# Equilibrium dissociation of pure ammonia

The problems below lead from a mole balance to a closed formula for the dissociated fraction of ammonia, and then to the nitrogen potential in a pressurised vessel.

**Conventions and premises**

- The reaction is written for one mole of ammonia: $\mathrm{NH_3 \rightleftharpoons \tfrac12 N_2 + \tfrac32 H_2}$.
- $\alpha$ is the fraction of the original ammonia that has dissociated. The charge is pure $\mathrm{NH_3}$.
- $P$ is the total pressure of the gas in its final state, and $p^\circ = 1$ bar is the standard pressure.
- The gas is an ideal mixture of $\mathrm{NH_3}$, $\mathrm{N_2}$ and $\mathrm{H_2}$. Walls and solids take up a negligible amount of it by assumption.
- $K$ is the dimensionless equilibrium constant of the reaction as written, with every partial pressure divided by $p^\circ$.

## Problem 1: From dissociated fraction to partial pressures

One mole of pure ammonia dissociates to the fraction $\alpha$. Find the partial pressures at total pressure $P$, and find $\alpha$ from the ammonia mole fraction $x$.

**Solution.** The stoichiometry fixes the amounts per mole of original ammonia:

| Species | Amount | Partial pressure |
|---|---|---|
| $\mathrm{NH_3}$ | $1-\alpha$ | $\dfrac{1-\alpha}{1+\alpha}\,P$ |
| $\mathrm{N_2}$ | $\alpha/2$ | $\dfrac{\alpha}{2(1+\alpha)}\,P$ |
| $\mathrm{H_2}$ | $3\alpha/2$ | $\dfrac{3\alpha}{2(1+\alpha)}\,P$ |
| Total | $1+\alpha$ | $P$ |

Each partial pressure is the mole fraction times $P$. The ammonia mole fraction is $x=(1-\alpha)/(1+\alpha)$. Solving $x(1+\alpha)=1-\alpha$ for $\alpha$ gives

$$\alpha=\frac{1-x}{1+x}.$$

For $0<\alpha<1$, $x$ is smaller than the surviving fraction $1-\alpha$, because the total amount of gas has grown by the factor $1+\alpha$.

## Problem 2: The equilibrium condition

Derive the condition for equilibrium at fixed $T$ and $P$ from the Gibbs energy, and show that it describes a minimum.

**Solution.** In an ideal gas mixture each species has the chemical potential

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.$$

At fixed $T$ and $P$ the Gibbs energy changes by $dG=\sum_i\mu_i\,dn_i$. Per mole of original ammonia, the amounts in Problem 1 give

$$\frac{dG}{d\alpha}=\tfrac12\mu_{\mathrm{N_2}}+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}=\Delta G^\circ+RT\ln Q,$$

where $\Delta G^\circ=\tfrac12\mu^\circ_{\mathrm{N_2}}+\tfrac32\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{NH_3}}$ and

$$Q=\frac{(p_{\mathrm{N_2}}/p^\circ)^{1/2}\,(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{p_{\mathrm{NH_3}}/p^\circ}.$$

With $K=\exp(-\Delta G^\circ/RT)$ the slope becomes $dG/d\alpha=RT\ln(Q/K)$. It vanishes when $Q=K$.

Now insert the partial pressures. The numerator carries $P^2$ and $(1+\alpha)^{-2}$, the denominator $P$ and $(1+\alpha)^{-1}$. One power of each remains:

$$Q=\left(\frac{\alpha}{2}\right)^{1/2}\left(\frac{3\alpha}{2}\right)^{3/2}\frac{1}{(1-\alpha)(1+\alpha)}\,\frac{P}{p^\circ}
=\frac{3\sqrt3}{4}\,\frac{\alpha^2}{1-\alpha^2}\,\frac{P}{p^\circ}.$$

The numerical factor comes from $(1/2)^{1/2}(3/2)^{3/2}=3\sqrt3/4$.

Differentiating once more gives the curvature:

$$\frac{1}{RT}\frac{d^2G}{d\alpha^2}=\frac{d\ln Q}{d\alpha}=\frac{2}{\alpha(1-\alpha^2)}>0\qquad(0<\alpha<1).$$

The Gibbs energy is strictly convex in $\alpha$, so the stationary point is a minimum.

## Problem 3: The closed form

Solve $Q=K$ for $\alpha$. At what pressure is half of the ammonia dissociated?

**Solution.** Collect the pressure and the equilibrium constant in one dimensionless number,

$$u=\frac{3\sqrt3}{4}\,\frac{P}{K\,p^\circ}.$$

The equilibrium condition is then $u\,\alpha^2=1-\alpha^2$, or $\alpha^2(1+u)=1$. The amounts of products cannot be negative, which selects the positive root:

$$\boxed{\;\alpha=\left[1+\frac{3\sqrt3}{4}\,\frac{P}{K\,p^\circ}\right]^{-1/2}\;}$$

For every $u>0$ this value lies between 0 and 1, so all three amounts are positive.

Setting $\alpha=1/2$ requires $1+u=4$, hence $u=3$ and

$$P_{1/2}=\frac{4}{\sqrt3}\,K\,p^\circ.$$

Below $P_{1/2}$ more than half of the ammonia is dissociated at equilibrium, and above it less than half.

## Problem 4: Limits and sensitivities

Find the limiting forms of $\alpha$ at low and high pressure within the ideal-gas model. How does $\alpha$ respond to small changes of pressure and temperature?

**Solution.** For $u\to0$, expand $(1+u)^{-1/2}=1-u/2+\dots$. For $u\to\infty$, drop the 1 beside $u$. The leading terms are

$$1-\alpha\to\frac{3\sqrt3}{8}\,\frac{P}{K\,p^\circ}\quad(u\to0),\qquad
\alpha\to\left(\frac{4}{3\sqrt3}\,\frac{K\,p^\circ}{P}\right)^{1/2}\quad(u\to\infty).$$

The surviving fraction therefore grows linearly with pressure at the low end, and the dissociated fraction falls as $P^{-1/2}$ at the high end.

For the sensitivities, start from $\ln\alpha=-\tfrac12\ln(1+u)$. Since $u/(1+u)=1-\alpha^2$,

$$d\alpha=-\tfrac12\,\alpha(1-\alpha^2)\,d\ln u.$$

At fixed temperature $d\ln u=d\ln P$. At fixed pressure $d\ln u=-d\ln K$, and the van 't Hoff relation gives $d\ln K/dT=\Delta H^\circ/(RT^2)$. Therefore

$$\left(\frac{\partial\alpha}{\partial\ln P}\right)_T=-\frac{\alpha(1-\alpha^2)}{2},\qquad
\left(\frac{\partial\alpha}{\partial T}\right)_P=\frac{\alpha(1-\alpha^2)}{2}\,\frac{\Delta H^\circ}{RT^2}.$$

Compression lowers $\alpha$. Heating raises it when $\Delta H^\circ>0$.

## Problem 5: The nitrogen potential of the gas

A solid M can form a nitride MN with nitrogen from $\mathrm{N_2}$ or from $\mathrm{NH_3}$. Compare the two sources at a dissociated fraction $\alpha$ that may differ from the equilibrium value, now called $\alpha_{\mathrm{eq}}$.

**Solution.** Measure the chemical potential of one mole of N atoms from $\tfrac12\mu^\circ_{\mathrm{N_2}}$. Through the reaction $\mathrm{M+\tfrac12N_2\to MN}$ the gas offers

$$\nu_{\mathrm{N_2}}=\tfrac12RT\ln\frac{p_{\mathrm{N_2}}}{p^\circ}.$$

Through $\mathrm{M+NH_3\to MN+\tfrac32H_2}$ it offers $\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}-\tfrac12\mu^\circ_{\mathrm{N_2}}$. The standard parts add up to $-\Delta G^\circ=RT\ln K$, so

$$\nu_{\mathrm{NH_3}}=RT\ln\left[K\,\frac{p_{\mathrm{NH_3}}/p^\circ}{(p_{\mathrm{H_2}}/p^\circ)^{3/2}}\right].$$

Let $g_{\mathrm M}$ and $g_{\mathrm{MN}}$ be the molar Gibbs energies of the pure solids at the vessel's temperature and pressure. Define $\Delta g=g_{\mathrm{MN}}-g_{\mathrm M}-\tfrac12\mu^\circ_{\mathrm{N_2}}$. Either reaction lowers the Gibbs energy when its $\nu$ exceeds $\Delta g$.

The difference between the sources is $RT\ln(K/Q)$. Writing $K$ as the value of $Q$ at $\alpha_{\mathrm{eq}}$ cancels the pressure and the factor $3\sqrt3/4$:

$$\nu_{\mathrm{NH_3}}-\nu_{\mathrm{N_2}}=RT\ln\frac{\alpha_{\mathrm{eq}}^2\,(1-\alpha^2)}{\alpha^2\,(1-\alpha_{\mathrm{eq}}^2)}.$$

At $\alpha=\alpha_{\mathrm{eq}}$ both sources offer the same potential. For $\alpha<\alpha_{\mathrm{eq}}$ ammonia is the stronger nitriding agent.

## Problem 6: A vessel at 100 bar and 800 K

A pressurised vessel holds ammonia as process gas for nitride growth. Its final state is 100 bar and 800 K. As model parameters at this temperature, take an assumed reaction enthalpy $\Delta H^\circ$ of 50 kJ/mol and an assumed reaction entropy $\Delta S^\circ$ of 110 J/(mol K). Find:

1. the dissociated fraction and the gas composition;
2. the pressure that the undissociated charge would have in the same volume at the same temperature;
3. the sensitivities to pressure and temperature;
4. the nitrogen potential at equilibrium, and that of a gas dissociated to $\alpha=$ 0.1 at the same temperature and total pressure.

All results are those of the model with these assumed parameters.

**Solution.**

**1. Composition.** The standard Gibbs energy $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ is −38 kJ/mol, which gives $K=$ 303. The dimensionless pressure is $u=$ 0.429, and the closed form yields

$\alpha_{\mathrm{eq}}=$ **0.837**.

The half-dissociation pressure $P_{1/2}$ is 699 bar. The vessel is below it, in agreement with $\alpha_{\mathrm{eq}}>1/2$. The table of Problem 1 gives:

| Species | Partial pressure (bar) | Mole fraction |
|---|---|---|
| $\mathrm{NH_3}$ | 8.90 | 0.0890 |
| $\mathrm{N_2}$ | 22.8 | 0.228 |
| $\mathrm{H_2}$ | 68.3 | 0.683 |

The surviving fraction of the charge is $1-\alpha_{\mathrm{eq}}=$ 0.163, larger than the ammonia mole fraction, as Problem 1 requires.

**2. Pressure before dissociation.** At fixed volume and temperature, the ideal-gas pressure is proportional to the total amount. Dissociation multiplies that amount by $1+\alpha_{\mathrm{eq}}$, so the undissociated charge would have the pressure

$$P_{\mathrm{charge}}=\frac{P}{1+\alpha_{\mathrm{eq}}},$$

which is 54.5 bar. The closed form takes the final pressure $P$. Inserting $P_{\mathrm{charge}}$ in its place would overestimate the dissociation, because $\alpha$ falls with increasing pressure.

**3. Sensitivities.** The pressure derivative $(\partial\alpha/\partial\ln P)_T$ is −0.126. The temperature derivative $(\partial\alpha/\partial T)_P$ is 0.00118 per kelvin. Its positive sign follows from the positive assumed reaction enthalpy.

**4. Nitrogen potential.** At equilibrium both sources offer $\nu=$ 10.4 kJ/mol. In the gas with $\alpha=$ 0.1, the ammonia route offers 41.2 kJ/mol and the $\mathrm{N_2}$ route 5.04 kJ/mol. The difference, 36.2 kJ/mol, is the logarithmic expression of Problem 5.

A model nitride with $\Delta g$ between 10.4 and 41.2 kJ/mol can therefore form from the less dissociated gas through the ammonia route. Once the gas has reached equilibrium, the same nitride is unstable with respect to M and the gas.

The potential offered by the ammonia route falls as dissociation proceeds, while that of the $\mathrm{N_2}$ route rises, and the two meet at $\alpha_{\mathrm{eq}}=$ 0.837. The curves show $\nu_{\mathrm{NH_3}}$ and $\nu_{\mathrm{N_2}}$ against the dissociated fraction $\alpha$, with the temperature held at 800 K, the total pressure at 100 bar and the equilibrium constant at the model value $K=$ 303.

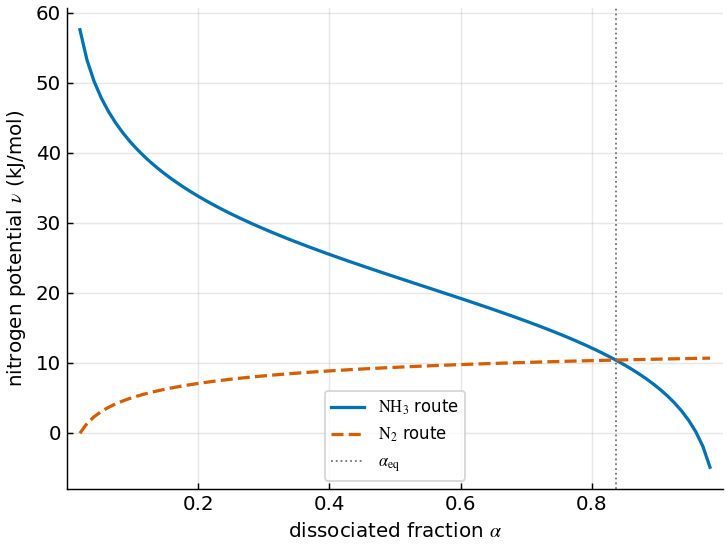

